\section*{Residual and thermal resistivity of a partly ordered B2 compound}

In the model below (weak potentials, no short-range order, free electrons with $k_F<\pi/a$, parameters independent of $S$), long-range order $S$ multiplies the residual resistivity of a stoichiometric B2 compound by $1-S^2$. The attempt in Section~\ref{sec:wrong} applies this factor to the phonon resistivity as well, and \textbf{is wrong}.

\section{Model and conventions}

\paragraph{Lattice.} The crystal has lattice constant $a$ and $N$ sites $\mathbf R_j$, with $N$ large. Half are cube corners ($\eta_j=+1$) and half are cube centres ($\eta_j=-1$). The volume per site is $\Omega=a^3/2$. Put $\xi_j=1$ for an A atom on site $j$ and $\xi_j=0$ for a B atom. Let $c$ be the fraction of A atoms and $S$ the A occupancy of the corners minus that of the centres. Then
\begin{equation}
p_j=\langle\xi_j\rangle=c+\eta_j\frac{S}{2},\qquad 0\le S\le 2\min(c,1-c).
\label{eq:occ}
\end{equation}
The $\xi_j$ are independent random variables: there is no short-range order.

\paragraph{Vibrations.} Each atom is a classical Einstein oscillator with an isotropic spring constant $K$, the same for A and B. The displacements $\mathbf u_j$ are Gaussian with zero mean, independent of one another and of the occupations. By equipartition each Cartesian component has the variance
\begin{equation}
\sigma^2=\frac{k_BT}{K}.
\label{eq:sigma}
\end{equation}
The displacements are taken as frozen during a collision, so scattering is elastic. The residual resistivity is the value at $\sigma=0$.

\paragraph{Electrons.} They form a degenerate free gas with mass $m$, charge $-e$ and Fermi wave number $k_F<\pi/a$. The density is $n=k_F^3/(3\pi^2)$, and the density of states per spin and volume is $g=mk_F/(2\pi^2\hbar^2)$. For wave numbers $q\le 2k_F$ the potential of atom $j$ has the constant Fourier transform $\Omega v_j$, where $v_j$ is the real energy $v_A$ or $v_B$:
\begin{equation}
v_j=v_B+\Delta\,\xi_j,\qquad \Delta=v_A-v_B,\qquad \bar v=cv_A+(1-c)v_B .
\label{eq:pot}
\end{equation}
The potentials are weak and are treated in the first Born approximation, with $\bar v\ne0$. The parameters $a$, $K$, $k_F$, $v_A$ and $v_B$ do not depend on $S$ or $T$. The model has no surfaces and no grain boundaries.

\paragraph{Scattering.} With $\mathbf q=\mathbf k'-\mathbf k$, the matrix element between plane waves is $F(\mathbf q)/N$, where
\begin{equation}
F(\mathbf q)=\sum_j f_j\,e^{-i\mathbf q\cdot\mathbf R_j},\qquad f_j=v_j\,e^{-i\mathbf q\cdot\mathbf u_j}.
\label{eq:amp}
\end{equation}
Different sites are independent, so the average over occupations and displacements splits into two parts:
\begin{equation}
\langle|F|^2\rangle=\Bigl|\sum_j\langle f_j\rangle e^{-i\mathbf q\cdot\mathbf R_j}\Bigr|^2+N\,I(q),
\label{eq:split}
\end{equation}
\begin{equation}
I(q)=\frac1N\sum_j\Bigl(\langle|f_j|^2\rangle-|\langle f_j\rangle|^2\Bigr).
\label{eq:diffuse}
\end{equation}
The mean $\langle f_j\rangle$ has the period of the cubic cell. The first part therefore consists of Bragg peaks at $q=0$ and at reciprocal lattice vectors of length $2\pi/a$ or more. The forward peak relaxes no current, and the others lie out of reach because $2k_F<2\pi/a$. The diffuse intensity $I(q)$ remains.

For isotropic electrons and elastic scattering through the angle $\theta$, the golden rule and the Boltzmann equation give the transport rate
\begin{equation}
\frac1\tau=\frac{2\pi}{\hbar}\,\Omega g\int_0^\pi I(q)\,(1-\cos\theta)\,\frac{\sin\theta}{2}\,d\theta ,\qquad q=2k_F\sin\frac\theta2 .
\label{eq:rate}
\end{equation}
Substitute $x=\sin(\theta/2)$ and use $\rho=m/(ne^2\tau)$:
\begin{equation}
\rho=C\int_0^1 4x^3\,I(2k_Fx)\,dx,\qquad C=\frac{3\pi m^2\Omega}{e^2\hbar^3k_F^2}.
\label{eq:rho}
\end{equation}
With the weight $4x^3$, the averages of $1$, $x^2$ and $x^4$ are $1$, $2/3$ and $1/2$.

\paragraph{Setting.} A RuAl film (A = Ru, B = Al, $c=1/2$) is annealed to $S=0.95$ and held at $T=300$~K. It is represented by the model above with the free-electron mass and the assumed parameters $a=0.3$~nm, $k_F=8$~nm$^{-1}$, $v_A=1.3$~eV, $v_B=0.7$~eV and $K=25$~N/m. All resistivities below belong to this model film and are not data on RuAl. The parameters give $k_Fa/\pi=0.764$, below $1$ as required, and a ratio of $k_BT$ to the Fermi energy of 0.0106. The displacement is $\sigma=0.0129$~nm.

\section{The attempt (wrong)}
\label{sec:wrong}

\paragraph{Step 1: site disorder.} At $\sigma=0$ the amplitude is $f_j=v_j$, with variance $\Delta^2p_j(1-p_j)$. Average over the two sublattices; the terms linear in $S$ cancel:
\begin{equation}
I=\Delta^2D,\qquad D=\frac1N\sum_jp_j(1-p_j)=c(1-c)-\frac{S^2}{4}.
\label{eq:D}
\end{equation}
This intensity does not depend on $q$, so Eq.~\eqref{eq:rho} gives the residual resistivity
\begin{equation}
\rho_0=C\Delta^2\Bigl[c(1-c)-\frac{S^2}{4}\Bigr].
\label{eq:res}
\end{equation}
At $c=1/2$ it becomes
\begin{equation}
\rho_0=\rho_{\mathrm{dis}}(1-S^2),\qquad \rho_{\mathrm{dis}}=\frac{C\Delta^2}{4}.
\label{eq:half}
\end{equation}

\paragraph{Step 2: phonons in the disordered alloy.} At $S=0$ every site has $\langle v_j\rangle=\bar v$. Split $v_j$ into $\bar v$ and the remainder $v_j-\bar v$. The remainder has zero mean and is independent of $\mathbf u_j$, and the phase factor has modulus $1$, so the remainder contributes $\Delta^2c(1-c)$ to $I$ with or without displacements. A displacement changes the other part of the amplitude, $\bar v\,e^{-i\mathbf q\cdot\mathbf u_j}$, by $-i\bar v\,\mathbf q\cdot\mathbf u_j$ to first order, with mean square $\bar v^2q^2\sigma^2$. The weighted average of $q^2$ is $8k_F^2/3$, so
\begin{equation}
\rho_{\mathrm{ph}}=\frac83\,C\,\bar v^2k_F^2\,\frac{k_BT}{K}.
\label{eq:ph}
\end{equation}
The disordered alloy has the resistivity $\rho_{\mathrm{dis}}+\rho_{\mathrm{ph}}$.

\paragraph{Step 3: ordering.} The false argument runs: a periodic crystal has no resistivity, and ordering leaves the fraction $1-S^2$ of the departure from periodicity, so the whole resistivity shrinks by that factor:
\begin{equation}
\rho_{\mathrm w}=(\rho_{\mathrm{dis}}+\rho_{\mathrm{ph}})(1-S^2)\qquad\mbox{(wrong)}.
\label{eq:wrong}
\end{equation}

\paragraph{Step 4: numbers.} The model has $\rho_{\mathrm{dis}}=12.7~\mu\Omega$\,cm and $\rho_{\mathrm{ph}}=3.98~\mu\Omega$\,cm, and $1-S^2=0.0975$. Hence
\begin{equation}
\rho_{\mathrm w}=1.62~\mu\Omega\,\mathrm{cm}\qquad\mbox{(wrong)}.
\label{eq:wrongnum}
\end{equation}

\section{The symptom}

\paragraph{Perfect order.} At $S=1$, Eq.~\eqref{eq:wrong} gives zero resistivity at every temperature. But the atoms of the ordered crystal still vibrate. With $v_j$ fixed and nonzero, $\langle|f_j|^2\rangle=v_j^2$, while the random phase makes $|\langle f_j\rangle|<|v_j|$ for $q\sigma>0$. Equations~\eqref{eq:diffuse} and~\eqref{eq:rho} then require $\rho>0$ at $T>0$. The attempt contradicts its own starting point.

\paragraph{Identical atoms.} Put $v_A=v_B$. The amplitudes $f_j$ no longer contain $\xi_j$, so A and B are mere labels and $\rho$ cannot depend on $S$. Equation~\eqref{eq:wrong}, with $\rho_{\mathrm{dis}}=0$, gives $\rho_{\mathrm{ph}}(1-S^2)$. Relabelling identical atoms from $S=0$ to $S=0.95$ would lower the resistivity by a factor of 10.3. The residual term is absent in this test, so the fault lies in the thermal term.

\section{The faulty line}

The faulty line is Eq.~\eqref{eq:wrong}, through the replacement
\begin{equation}
\rho_{\mathrm{ph}}\;\longrightarrow\;\rho_{\mathrm{ph}}(1-S^2)\qquad\mbox{(wrong)}.
\label{eq:slip}
\end{equation}
The factor $1-S^2$ was derived in Eq.~\eqref{eq:D} as a ratio of variances of the occupations $\xi_j$. The displacements $\mathbf u_j$ are a second, independent departure from periodicity, and their variance, Eq.~\eqref{eq:sigma}, does not contain $S$. Moreover, Eq.~\eqref{eq:ph} is built on the square of the mean potential, whereas Eq.~\eqref{eq:res} is built on the variance of the potential. A factor found for the variance does not carry over to the squared mean. Steps 1 and 2 stand; the thermal term has to be recomputed at general $S$.

\section{The mended derivation}

Keep both kinds of disorder in Eq.~\eqref{eq:diffuse}. The phase factor has modulus $1$, and its Gaussian average is $e^{-q^2\sigma^2/2}$. Since $v_j$ and $\mathbf u_j$ are independent,
\begin{equation}
\langle|f_j|^2\rangle=\langle v_j^2\rangle,\qquad |\langle f_j\rangle|^2=\langle v_j\rangle^2e^{-q^2\sigma^2}.
\label{eq:moments}
\end{equation}
Add and subtract $\langle v_j\rangle^2$. The contribution of site $j$ is then
\begin{equation}
\langle|f_j|^2\rangle-|\langle f_j\rangle|^2=\Delta^2p_j(1-p_j)+\langle v_j\rangle^2\bigl(1-e^{-q^2\sigma^2}\bigr).
\label{eq:site}
\end{equation}
Equations~\eqref{eq:occ} and~\eqref{eq:pot} give $\langle v_j\rangle=\bar v+\eta_j\Delta S/2$. In the average of its square over the two sublattices the cross term cancels:
\begin{equation}
\frac1N\sum_j\langle v_j\rangle^2=\bar v^2+\frac{\Delta^2S^2}{4}.
\label{eq:mean}
\end{equation}
The diffuse intensity is therefore
\begin{equation}
I(q)=\Delta^2\Bigl[c(1-c)-\frac{S^2}{4}\Bigr]+\Bigl(\bar v^2+\frac{\Delta^2S^2}{4}\Bigr)\bigl(1-e^{-q^2\sigma^2}\bigr).
\label{eq:I}
\end{equation}
Ordering removes the weight $\Delta^2S^2/4$ from the variance and adds it to the squared mean, which is the coefficient of the thermal term. Ordering thus cannot lower that term.

Insert Eq.~\eqref{eq:I} in Eq.~\eqref{eq:rho} and put $b=4k_F^2\sigma^2$:
\begin{equation}
\rho=\rho_0+C\Bigl(\bar v^2+\frac{\Delta^2S^2}{4}\Bigr)h(b),
\label{eq:full}
\end{equation}
\begin{equation}
h(b)=\int_0^1 4x^3\bigl(1-e^{-bx^2}\bigr)dx=1-\frac{2\,[1-(1+b)e^{-b}]}{b^2}.
\label{eq:h}
\end{equation}
For $y\ge0$ one has $y-y^2/2\le1-e^{-y}\le y$. With $y=bx^2$ and the weighted averages of $x^2$ and $x^4$,
\begin{equation}
\frac{2b}{3}\Bigl(1-\frac{3b}{8}\Bigr)\le h(b)\le\frac{2b}{3}.
\label{eq:bound}
\end{equation}
For $b\ll1$ take $h=2b/3$; this overstates the thermal term by at most the fraction $3b/8$ of the value so obtained. At $c=1/2$ the mended result, to first order in $T$, is
\begin{equation}
\rho(S,T)=\rho_{\mathrm{dis}}(1-S^2)+\rho_{\mathrm{ph}}(T)\,(1+\lambda S^2),\qquad \lambda=\frac{\Delta^2}{4\bar v^2}.
\label{eq:right}
\end{equation}
At other compositions the first term is replaced by Eq.~\eqref{eq:res}. For weak contrast between the atoms, $\lambda\ll1$, Eq.~\eqref{eq:right} reduces to Matthiessen's rule with a phonon term independent of order, $\rho=\rho_{\mathrm{dis}}(1-S^2)+\rho_{\mathrm{ph}}$.

Both symptoms are gone. For identical atoms $\rho_{\mathrm{dis}}=\lambda=0$, and $\rho=\rho_{\mathrm{ph}}$ at any $S$. At perfect order
\begin{equation}
\rho(1,T)=\rho_{\mathrm{ph}}(1+\lambda)=\frac83\,Ck_F^2\sigma^2\,\frac{v_A^2+v_B^2}{2},
\label{eq:perfect}
\end{equation}
which is positive at $T>0$. At $S=0$ the result of Step 2 is recovered.

Equation~\eqref{eq:right} holds under the premises used: $c=1/2$, independent occupations, classical Einstein oscillators with a common spring constant, elastic first-order Born scattering of degenerate free electrons with $k_F<\pi/a$, parameters independent of $S$ and $T$, and $b\ll1$.

\section{Size of the error}

Subtract Eq.~\eqref{eq:wrong} from Eq.~\eqref{eq:right}. The residual terms cancel:
\begin{equation}
\rho-\rho_{\mathrm w}=S^2(1+\lambda)\,\rho_{\mathrm{ph}}=S^2\rho(1,T).
\label{eq:err}
\end{equation}
The error vanishes at $S=0$ and at $T=0$, so a check on the disordered alloy or on the residual resistivity cannot expose it. It grows as $S^2T$.

The model film has $\lambda=0.0900$. Its residual term is $1.23~\mu\Omega$\,cm and its thermal term is $4.30~\mu\Omega$\,cm, so
\begin{equation}
\rho=5.53~\mu\Omega\,\mathrm{cm}.
\label{eq:rightnum}
\end{equation}
The wrong value, Eq.~\eqref{eq:wrongnum}, is too low by $3.91~\mu\Omega$\,cm. This is 70.7\,\% of the mended value, or a factor of 3.41. The expansion in $T$ does not account for the gap: here $b=0.0424$, and Eq.~\eqref{eq:full} gives $5.47~\mu\Omega$\,cm, lower than Eq.~\eqref{eq:rightnum} by $0.068~\mu\Omega$\,cm.

The table follows the model film through ordering at $T=300$~K. Resistivities are in $\mu\Omega$\,cm.

\begin{center}
\begin{tabular}{ccccc}
\hline
$S$ & residual $\rho_0$ & wrong $\rho_{\mathrm w}$ & mended $\rho$ & $\rho-\rho_{\mathrm w}$\\
\hline
0 & 12.66 & 16.64 & 16.64 & 0\\
0.5 & 9.49 & 12.48 & 13.56 & 1.08\\
0.8 & 4.56 & 5.99 & 8.76 & 2.77\\
0.95 & 1.23 & 1.62 & 5.53 & 3.91\\
1 & 0 & 0 & 4.34 & 4.34\\
\hline
\end{tabular}
\end{center}

\paragraph{Temperature slope.} Both thermal terms are linear in $T$, so
\begin{equation}
\frac{\partial\rho/\partial T}{\partial\rho_{\mathrm w}/\partial T}=\frac{1+\lambda S^2}{1-S^2}\ge\frac{1}{1-S^2}.
\label{eq:slope}
\end{equation}
At $S=0.95$ the attempt understates the slope by a factor of at least 10.3, to first order in $T$ ($b\ll1$) and for any value of $\lambda$. With the assumed values the factor is 11.1.

\paragraph{Resistance ratio.} The attempt gives $\rho_{\mathrm w}/\rho_0=1+\rho_{\mathrm{ph}}/\rho_{\mathrm{dis}}=1.31$ for every $S<1$, as if annealing left the ratio unchanged. The mended ratio for the annealed model film is $\rho/\rho_0=4.48$.

\paragraph{Inferred order.} Reading the resistivity of Eq.~\eqref{eq:rightnum} with the wrong formula yields the apparent order
\begin{equation}
S_{\mathrm{app}}=\sqrt{1-\frac{\rho}{\rho_{\mathrm{dis}}+\rho_{\mathrm{ph}}}}=0.817.
\label{eq:app}
\end{equation}
By Eq.~\eqref{eq:occ}, the fraction of atoms on the wrong sublattice is $(1-S)/2$ at $c=1/2$. It would be read as 9.2\,\% instead of 2.5\,\%.

\paragraph{Gain from further annealing.} The attempt promises that perfect order removes the whole resistivity. Equation~\eqref{eq:right} gives the gain
\begin{equation}
\rho(S,T)-\rho(1,T)=(1-S^2)(\rho_{\mathrm{dis}}-\lambda\rho_{\mathrm{ph}}).
\label{eq:gain}
\end{equation}
For the model film this is $1.20~\mu\Omega$\,cm, or 21.7\,\% of its resistivity, and $4.34~\mu\Omega$\,cm of thermal resistivity remains.

The gap between the mended and the wrong resistivity opens as $S^2$ and is widest at perfect order, as the plot of Eqs.~\eqref{eq:right} and~\eqref{eq:wrong} for the model film at $c=1/2$ and $T=300$~K shows. The wrong curve follows the residual term down to zero. The mended curve ends on the thermal term, which ordering raises slightly, from $3.98$ to $4.34~\mu\Omega$\,cm.

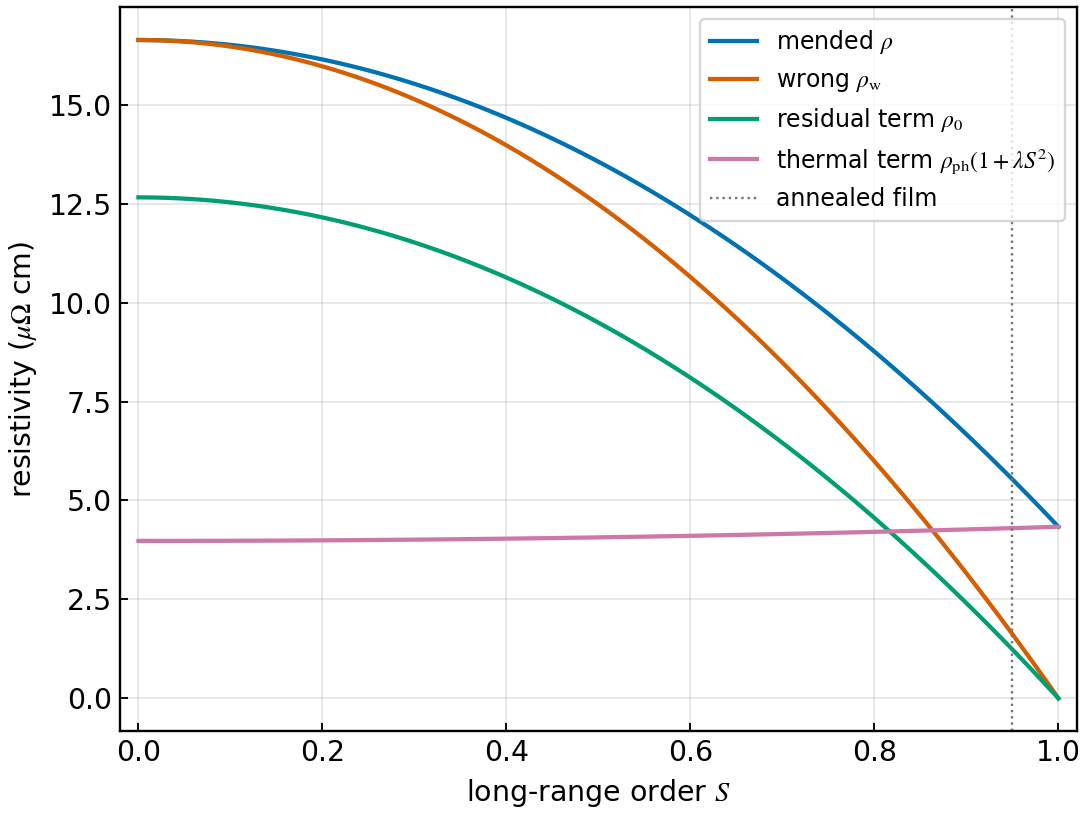

